# Worked problem: exchange splitting of a detuned double dot

## Problem

Two electrons occupy a Si/SiGe double quantum dot, described by the two-site Hubbard model

$$
H=\frac{\varepsilon}{2}\,(n_L-n_R)-t\sum_{\sigma}\left(c^\dagger_{L\sigma}c_{R\sigma}+c^\dagger_{R\sigma}c_{L\sigma}\right)+U\sum_{i=L,R}n_{i\uparrow}n_{i\downarrow}.
$$

Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ in the left ($L$) or right ($R$) dot, $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$, and $n_i=n_{i\uparrow}+n_{i\downarrow}$. The detuning $\varepsilon=\varepsilon_L-\varepsilon_R$ is the difference of the site energies, so positive $\varepsilon$ favours the right dot. The tunnel coupling $t>0$ is the one-electron hopping element: a single electron at zero detuning has two levels separated by $2t$.

The model keeps one orbital of one valley per dot and gives both dots the same charging energy $U$. It contains no interdot repulsion, direct exchange, spin-orbit coupling or magnetic field, and $t$ and $U$ are independent of $\varepsilon$. Take the assumed values $t$ = 10 μeV and $U$ = 3 meV; all numerical results are those of this model. Planck's constant is $h$ = 4.136 μeV ns.

**(a)** For $|\varepsilon|<U$, derive an equation for the exchange splitting $J=E_T-E_S$ between the triplet and the lowest singlet.

**(b)** Find $J$ to second order in $t$ and bound the error. Evaluate it at zero detuning and at $\varepsilon$ = 1.5, 2.5, 2.9 and 2.98 meV.

**(c)** Find the time needed to swap the two spins at zero detuning, and the detuning that shortens this time by a factor $N$ = 10.

**(d)** At each of these two operating points, let the detuning be displaced by an assumed static offset $\delta$ = 5 μeV while the duration of the operation is kept fixed. Find the probability that the swap fails.

## Solution

### (a) The singlet and triplet energies

Two electrons in four spin orbitals have six states. Label the charge configurations by $(n_L,n_R)$. The (1,1) configuration contains a singlet and three triplets,

$$
|S\rangle,\ |T_0\rangle=\frac{1}{\sqrt2}\left(c^\dagger_{L\uparrow}c^\dagger_{R\downarrow}\mp c^\dagger_{L\downarrow}c^\dagger_{R\uparrow}\right)|0\rangle,
$$

$$
|T_+\rangle=c^\dagger_{L\uparrow}c^\dagger_{R\uparrow}|0\rangle,\qquad |T_-\rangle=c^\dagger_{L\downarrow}c^\dagger_{R\downarrow}|0\rangle,
$$

where the upper sign belongs to $|S\rangle$ and $|0\rangle$ is the empty double dot. The configurations (0,2) and (2,0) each contain one singlet,

$$
|S_R\rangle=c^\dagger_{R\uparrow}c^\dagger_{R\downarrow}|0\rangle,\qquad |S_L\rangle=c^\dagger_{L\uparrow}c^\dagger_{L\downarrow}|0\rangle .
$$

At $t=0$ the four (1,1) states have energy zero, $|S_R\rangle$ has energy $U-\varepsilon$, and $|S_L\rangle$ has energy $U+\varepsilon$.

Acting on a (1,1) state, the operator $\sum_\sigma c^\dagger_{R\sigma}c_{L\sigma}$ replaces $c^\dagger_{L\sigma}$ by $c^\dagger_{R\sigma}$. Because $c^\dagger_{R\downarrow}c^\dagger_{R\uparrow}=-c^\dagger_{R\uparrow}c^\dagger_{R\downarrow}$, the two terms of $|S\rangle$ add to give $\sqrt2\,|S_R\rangle$, while those of $|T_0\rangle$ cancel. The states $|T_\pm\rangle$ are annihilated by the Pauli principle. Hopping in the opposite direction works in the same way and turns $|S\rangle$ into $\sqrt2\,|S_L\rangle$.

The triplets are therefore eigenstates with $E_T=0$ at every detuning. In the basis $(|S\rangle,|S_R\rangle,|S_L\rangle)$ the singlet block is

$$
H_S=\begin{pmatrix}0&-\sqrt2\,t&-\sqrt2\,t\\ -\sqrt2\,t&U-\varepsilon&0\\ -\sqrt2\,t&0&U+\varepsilon\end{pmatrix}.
$$

Seek an eigenvector $(a,b_R,b_L)$ with eigenvalue $E_S=-J<0$. The second and third rows give

$$
b_R=\frac{\sqrt2\,t}{U-\varepsilon+J}\,a,\qquad b_L=\frac{\sqrt2\,t}{U+\varepsilon+J}\,a. \tag{1}
$$

A nonzero eigenvector thus has $a\neq0$. The first row, $Ja=\sqrt2\,t\,(b_R+b_L)$, becomes

$$
J=\frac{2t^2}{U-\varepsilon+J}+\frac{2t^2}{U+\varepsilon+J}. \tag{2}
$$

For $|\varepsilon|<U$ and $J\ge0$, the right side is positive and decreases with $J$, while the left side rises from zero without bound. Equation (2) has one positive root, so $H_S$ has one negative eigenvalue. The ground state is a singlet, lying a distance $J$ below the triplets.

### (b) Second-order formula and its error

Setting $J=0$ in the denominators of Eq. (2) gives the splitting to second order in $t$:

$$
\boxed{J_2(\varepsilon)=\frac{2t^2}{U-\varepsilon}+\frac{2t^2}{U+\varepsilon}=\frac{4t^2U}{U^2-\varepsilon^2}} \tag{3}
$$

The first term comes from the admixture of (0,2) and the second from that of (2,0).

To bound the error, define $\Delta=U-|\varepsilon|$, the energy of the nearer doubly occupied state at $t=0$. Each term of Eq. (2) equals the corresponding term of Eq. (3) multiplied by $D/(D+J)$, with $D=U\mp\varepsilon\ge\Delta$. This factor is less than 1 and at least $\Delta/(\Delta+J)$. Hence $J_2\Delta/(\Delta+J)\le J<J_2$, and

$$
0<\frac{J_2-J}{J}\le\frac{J}{\Delta}<\frac{J_2}{\Delta}\le\frac{4t^2}{\Delta^2}. \tag{4}
$$

Equation (3) overestimates the splitting, and its relative error is small when $t\ll U-|\varepsilon|$.

The splitting $J$ from Eq. (2) and its approximation $J_2$ are plotted against $\Delta$ for $t$ = 10 μeV and $U$ = 3 meV, with zero detuning at the right end. The curves nearly coincide down to $\Delta=10t$, where they differ by 2.0%. At smaller $\Delta$ they separate: $J_2$ diverges as $2t^2/\Delta$, while $J$ levels off near $\sqrt2\,t$, the coupling between $|S\rangle$ and the nearer doubly occupied singlet.

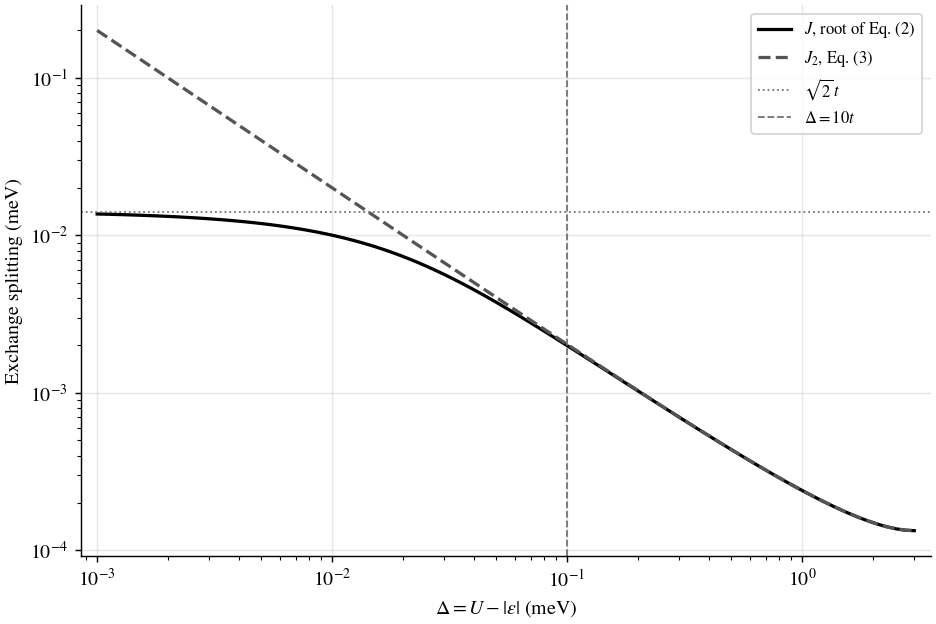

At zero detuning,

$J_2(0)=4t^2/U$ = 4 × (10 μeV)² / (3000 μeV) = **0.133 μeV**,

which corresponds to a frequency $J_2(0)/h$ = **32.2 MHz**. As a check, Eq. (2) reduces at $\varepsilon=0$ to $J(U+J)=4t^2$, with the positive root

$$
J(0)=\tfrac12\left(\sqrt{U^2+16t^2}-U\right).
$$

Its expansion begins $4t^2/U-16t^4/U^3$, in agreement with Eqs. (3) and (4).

The table compares Eq. (3) with the positive root $J$ of Eq. (2), found numerically for $\varepsilon\ne0$.

| $\varepsilon$ (meV) | $J_2$ (μeV) | $J$ (μeV) | $J_2/h$ (MHz) | $(J_2-J)/J$ | Bound $J_2/\Delta$ |
|---|---|---|---|---|---|
| 0 | 0.1333 | 0.1333 | 32.2 | 4.44 × 10⁻⁵ | 4.44 × 10⁻⁵ |
| 1.5 | 0.1778 | 0.1778 | 43.0 | 9.88 × 10⁻⁵ | 1.19 × 10⁻⁴ |
| 2.5 | 0.4364 | 0.4360 | 106 | 8.06 × 10⁻⁴ | 8.73 × 10⁻⁴ |
| 2.9 | 2.034 | 1.995 | 492 | 0.0196 | 0.0203 |
| 2.98 | 10.03 | 7.347 | 2430 | 0.366 | 0.502 |

In the fourth row $\Delta=10t$, and the error is 2.0%. In the last row $\Delta=2t$, so the premise $t\ll\Delta$ is not met, and the error reaches 37%.

### (c) Swap time

Let $|\tilde S\rangle$ be the normalized singlet ground state with $a>0$. By Eq. (1), its probability of double occupation is

$$
P_d=\frac{w}{1+w},\qquad w=\frac{2t^2}{(U-\varepsilon+J)^2}+\frac{2t^2}{(U+\varepsilon+J)^2}<\frac{4t^2}{\Delta^2}.
$$

For $t\ll\Delta$ it is therefore close to the (1,1) singlet. Define the two antiparallel spin states within the low-energy subspace by

$$
|{\uparrow\downarrow}\rangle,\ |{\downarrow\uparrow}\rangle=\frac{|T_0\rangle\pm|\tilde S\rangle}{\sqrt2},
$$

and take preparation and measurement to be ideal in this basis at the actual detuning. After a time $\tau$ at constant detuning, $|{\uparrow\downarrow}\rangle$ has evolved into $(|T_0\rangle+e^{iJ\tau/\hbar}|\tilde S\rangle)/\sqrt2$. The probability of finding the spins exchanged is

$$
P_{\rm swap}=\frac14\left|1-e^{iJ\tau/\hbar}\right|^2=\sin^2\frac{J\tau}{2\hbar}. \tag{5}
$$

It first reaches 1 at $\tau_s=\pi\hbar/J=h/(2J)$. Using $J_2$ for $J$, at zero detuning

$\tau_s$ = (4.136 μeV ns) / (2 × 0.1333 μeV) = **15.5 ns**.

Equation (3) gives $J_2(\varepsilon)/J_2(0)=1/(1-\varepsilon^2/U^2)$. This ratio equals $N$ at $\varepsilon=\pm\varepsilon_*$, where

$\varepsilon_*=U\sqrt{1-1/N}$ = **2.846 meV**.

At this detuning $\Delta$ = 154 μeV, $J_2$ = 1.33 μeV and $\tau_s$ = 1.55 ns. Equation (4) bounds the error of $J_2$ by 0.87%, and the probability of double occupation is 0.82%.

### (d) Effect of a detuning offset

From Eq. (3), an offset $\delta$ changes the splitting by the fraction

$$
r=\frac{J_2(\varepsilon+\delta)}{J_2(\varepsilon)}-1=\frac{2\varepsilon\delta+\delta^2}{U^2-(\varepsilon+\delta)^2}, \tag{6}
$$

which is independent of $t$. With the duration fixed at the nominal $\tau_s$, the phase $J_2\tau_s/\hbar$ becomes $\pi(1+r)$. Equation (5) then gives the failure probability

$$
P_{\rm fail}=1-P_{\rm swap}=\sin^2\frac{\pi r}{2}.
$$

At zero detuning the term linear in $\delta$ vanishes. Then $r=\delta^2/(U^2-\delta^2)$ = 2.78 × 10⁻⁶, and $P_{\rm fail}$ = **1.9 × 10⁻¹¹**. The absence of a linear term also holds for the root of Eq. (2), because that equation is unchanged under $\varepsilon\to-\varepsilon$.

At $\varepsilon=+\varepsilon_*$ the logarithmic slope is

$\dfrac{d\ln J_2}{d\varepsilon}=\dfrac{2\varepsilon_*}{U^2-\varepsilon_*^2}$ = 6.32 meV⁻¹.

Equation (6) gives $r$ = 0.0327, and $P_{\rm fail}$ = **0.0026**. Solving Eq. (2) at $\varepsilon_*$ and at $\varepsilon_*+\delta$ gives, for comparison, a fractional change of 0.0321.

Detuning to $\varepsilon_*$ thus shortens the swap from 15.5 ns to 1.55 ns, and it changes the leading dependence of the failure probability on a small offset from $\delta^4$ to $\delta^2$.